An ammeter and a thermometer seem to have little to say to each other. Here they meet in one curve, if you read both its area and its height.

Take a copper line at 300 K carrying $10^6$ A/cm². With copper's bulk resistivity, this current needs a field of 1.7 V/cm. An electron flies about 39 nm between collisions, so if it moves straight along the electric force it gains typically

$$W = 1.7\ \text{eV/cm}\times 39\times10^{-7}\ \text{cm}\approx 6.6\times10^{-6}\ \text{eV}.$$

That is the electrical quantity. The thermometer gives the other one, $k_BT\approx 0.026$ eV, where $k_B$ is Boltzmann's constant.

The figure comes from a model in which each collision returns electrons to thermal equilibrium. The occupation $f$ is the fraction of states filled at energy $\varepsilon$. Without a field it is $f_0$, which falls from 1 to 0 around the chemical potential $\mu$, over a range set by $k_BT$. Panel (a) shows how the field changes the occupation for electrons moving along the force.

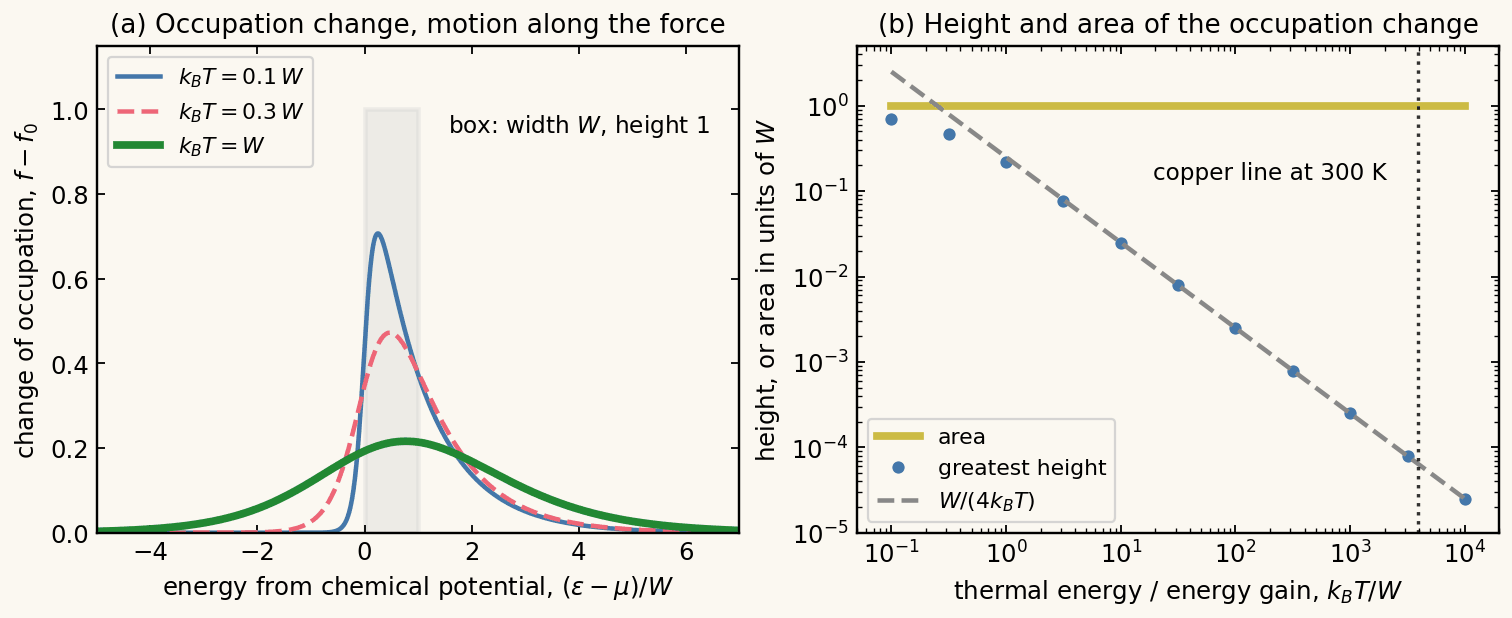

**Step 1: find the unit of area.** In panel (a), energy is counted in units of $W$ and the vertical axis is a pure number. An area is therefore an energy, and the grey box shows how much area equals one $W$.

**Step 2: compare areas.** Estimate the green curve's area as its height times its width at half height. It peaks near 0.22 and is about 4.2 wide, so the product is roughly 0.9. The tails supply the rest of the box's area. Try the blue curve too: its product falls further short, because more of its area lies in the long tail on the right.

Why should the areas agree? The field shifts the falling step in $f_0$ to higher energy, by $W$ on average. Sliding a step sideways sweeps out an area equal to its height, 1, times the shift, however rounded the step is. Temperature spreads this area out but doesn't alter it.

**Step 3: read slopes on the logarithmic axes.** In panel (b), the flat yellow line is the area. The blue points are the peak heights. Over most of the panel they drop one decade for each decade to the right, so height is inversely proportional to $k_BT/W$. At the far left they bend below the dashed line. They must, because an occupation can't change by more than 1.

**Step 4: place the real metal.** Dividing the thermometer's energy by the electrical one gives about 3900, which is where the dotted line stands. Follow it to the dashed line and read the height there. This is the largest change in the filling of any state.

Now divide the area, $W$, by the height you read. You should get an effective width of about 0.1 eV, which is $4k_BT$. The current fixed the area and the temperature fixed the width, so the height needs both:

$$\text{height}\approx\frac{W}{4k_BT}.$$

The curves in panel (a) show the same physics under far more extreme conditions. For this copper line, even the green curve would require about 0.08 K, and the current's own heating would keep the electrons well above that.

**Step 5: predict a change.** Cool a thick piece of copper to 30 K and keep the current density the same. Electrons now fly further between collisions, so you might expect $W$ to grow. But the resistivity falls by the same factor, and so does the field needed to drive the current. In the free-electron picture, the two changes cancel and $W$ stays put.

On panel (b), you therefore move one decade to the left. The yellow line hasn't moved, and neither has the ammeter's reading, since the current is proportional to the area. Yet the height has risen tenfold. The same current is now carried by a larger change in occupation, squeezed into a narrower band of energies.

The method carries over to other families of peaks: find what the area counts, find what sets the width, and the height will connect them.